# Changing the blocking voltage of a punch-through drift region

**Question.** The drift region of a 3300 V 4H-SiC MOSFET has been designed for the lowest resistance. The required blocking voltage is now changed to 1700, 3000, 3600 or 4500 V. In which direction does the drift resistance move, and by how much? We answer for two situations:

- **A, full redesign:** thickness and doping are both chosen again.
- **B, fixed thickness:** the layer keeps its thickness, and the doping alone is chosen again.

## Model and conventions

The n-type layer has thickness $W$ and uniform donor density $N$. It lies between the p-body at $x=0$ and the n⁺ substrate at $x=W$. We use these premises:

- The problem is one-dimensional, and the whole blocking voltage $V$ drops in the layer.
- $E(x)$ is the magnitude of the field. It may not exceed a critical field $E_c$ that is independent of $W$ and $N$.
- In the on-state the layer is undepleted, all donors are ionised, and the mobility $\mu$ is constant.
- $R=W/(q\mu N)$ is the resistance times area of the drift region alone, with $q$ the elementary charge.

The model parameters are an assumed critical field of 2.5 × 10⁶ V/cm, an assumed relative permittivity of 10 and an assumed mobility of 900 cm²/(V s). The absolute values below belong to this model. The permittivity is written $\varepsilon=\varepsilon_r\varepsilon_0$.

## The reference design

If the layer is fully depleted, the field falls linearly from its peak at the junction. With the peak at $E_c$,

$$E(x)=E_c-\frac{qN}{\varepsilon}x,\qquad V=E_cW-\frac{qNW^2}{2\varepsilon}.$$

A lower peak would leave room for less doping at the same $V$ and $W$, so the peak belongs at $E_c$. Solving for $N$ and inserting it in $R$ gives

$$N=\frac{2\varepsilon(E_cW-V)}{qW^2},\qquad R=\frac{W^3}{2\varepsilon\mu(E_cW-V)}.$$

This holds for $1<E_cW/V\le 2$. At the upper end the field just reaches zero at the substrate, which is the non-punch-through design. A still thicker layer adds undepleted length at unchanged doping, which raises $R$.

The derivative is

$$\frac{dR}{dW}=\frac{W^2V(2E_cW/V-3)}{2\varepsilon\mu(E_cW-V)^2}.$$

It changes from negative to positive at $E_cW/V=3/2$, so this is the minimum:

$$W=\frac{V}{E_c}\cdot\frac{3}{2},\quad N=\frac{4\varepsilon E_c^2}{9qV},\quad E(W)=\frac{E_c}{3},\quad R=\frac{27V^2}{8\varepsilon\mu E_c^3}.$$

The non-punch-through design has $R=4V^2/(\varepsilon\mu E_c^3)$, so the optimum has 27/32 of that resistance.

For $V_0=$ 3300 V the model gives $W_0=$ 19.8 µm, $N_0=$ 4.65 × 10¹⁵ cm⁻³ and $R_0=$ 2.95 mΩ cm².

## Prediction by reasoning

Think of the blocking voltage as the area under the field profile. Let $v=V/V_0$ and $\delta=v-1$.

**A, full redesign.** Stretch the profile along $x$ by the factor $v$ and leave its heights alone. The area grows by $v$, as required, and the peak stays at $E_c$. The slope, and with it the doping, is divided by $v$. A layer that is $v$ times as thick with $1/v$ of the donors has $v^2$ times the resistance. This stretching maps every permitted design for $V_0$ onto one for $V$, so it also maps the best onto the best. A higher voltage raises $R$, and a small relative change $\delta$ changes it by the fraction $2\delta$.

**B, fixed thickness.** The rectangle of height $E_c$ and width $W_0$ has area $V_0+V_0/2$. The profile needs the area $V_0$, which leaves a triangle of area $V_0/2$ above it. That triangle is proportional to the doping. An extra voltage $\delta V_0$ is taken from the triangle, which loses the fraction $2\delta$ of its area. The doping falls by this fraction, so to first order $R$ again rises by $2\delta$.

**Why the first-order answers agree.** At the optimum $\partial R/\partial W=0$. Adjusting the thickness therefore brings no gain to first order in $\delta$. For larger changes B cannot beat A, because A may choose any thickness, including $W_0$.

## Calculation

For A, the formula for the minimum gives

$$\frac{R_A}{R_0}=v^2=1+2\delta+\delta^2.$$

For B, put $W=W_0$ in the expressions for $N$ and $R$:

$$\frac{N_B}{N_0}=3-2v,\qquad \frac{R_B}{R_0}=\frac{1}{3-2v}\qquad\left(\tfrac34\le v<\tfrac32\right).$$

The far-side field is then $E_c(4v/3-1)$. It reaches zero at $v=3/4$, which sets the lower bound. For $v<3/4$ the depletion region ends inside the layer, where $E_cx/V=2$. The permitted doping is $\varepsilon E_c^2/(2qV)$, and

$$\frac{N_B}{N_0}=\frac{9}{8v},\qquad \frac{R_B}{R_0}=\frac{8v}{9}\qquad\left(v\le\tfrac34\right).$$

The two branches meet at $v=3/4$ with $R_B/R_0=2/3$.

The relative resistances are:

| $V$ (V) | first-order estimate $1+2\delta$ | A: $R_A/R_0$ | B: $R_B/R_0$ |
|---:|---:|---:|---:|
| 1700 | 0.030 | 0.265 | 0.458 |
| 3000 | 0.818 | 0.826 | 0.846 |
| 3600 | 1.182 | 1.190 | 1.222 |
| 4500 | 1.727 | 1.860 | 3.667 |

The corresponding model designs are:

| $V$ (V) | A: $W$ (µm) | A: $N$ (cm⁻³) | A: $R$ (mΩ cm²) | B: $N$ (cm⁻³) | B: $R$ (mΩ cm²) |
|---:|---:|---:|---:|---:|---:|
| 1700 | 10.2 | 9.03 × 10¹⁵ | 0.783 | 1.02 × 10¹⁶ | 1.35 |
| 3000 | 18 | 5.12 × 10¹⁵ | 2.44 | 5.50 × 10¹⁵ | 2.50 |
| 3600 | 21.6 | 4.26 × 10¹⁵ | 3.51 | 3.81 × 10¹⁵ | 3.61 |
| 4500 | 27 | 3.41 × 10¹⁵ | 5.49 | 1.27 × 10¹⁵ | 10.8 |

In B the thickness is 19.8 µm in every row.

## Reading the answer

**Sign.** Both situations respond in the same direction: a higher blocking voltage costs resistance, and a lower one saves it.

**Cost of keeping the thickness.** On the punch-through branch,

$$\frac{R_B-R_A}{R_0}=\frac{(1-v)^2(1+2v)}{3-2v}\ge 0.$$

Near $v=1$ this is $3\delta^2$ to leading order, in agreement with the equal first-order responses. On the other branch $R_B/R_A=8/(9v)$, which is at least 32/27 for $v\le3/4$.

The relative blocking voltage $v=V/V_0$ is varied in the figure, which shows $R/R_0$ for both situations and the first-order estimate, with $V_0=$ 3300 V, $E_c$ and $\mu$ held fixed, and in B also the thickness $W_0$. All three curves touch at $v=1$, and on either side B lies above A. The gap widens steeply towards high voltage, while below $v=3/4$ the curve for B is a straight line.

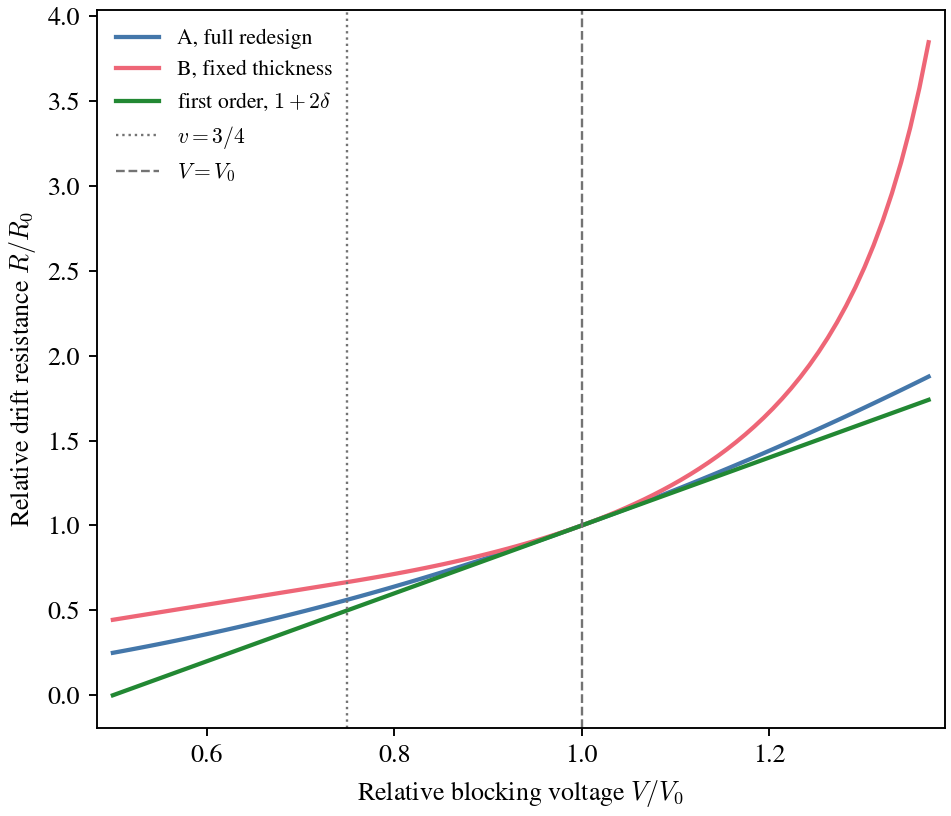

**The large upward step.** At 4500 V the triangle left for doping has shrunk from 1650 V to 450 V. The resistance in B is therefore multiplied by 3.67, against 1.86 after a full redesign. As $V$ approaches $E_cW_0=$ 4950 V the permitted doping goes to zero and $R_B$ diverges. A higher rating then requires a thicker layer.

**The large downward step.** At 1700 V the depletion region in B ends 13.6 µm from the junction. The rest of the layer blocks no voltage but still adds resistance. A full redesign removes this length and brings the ratio down from 0.458 to 0.265.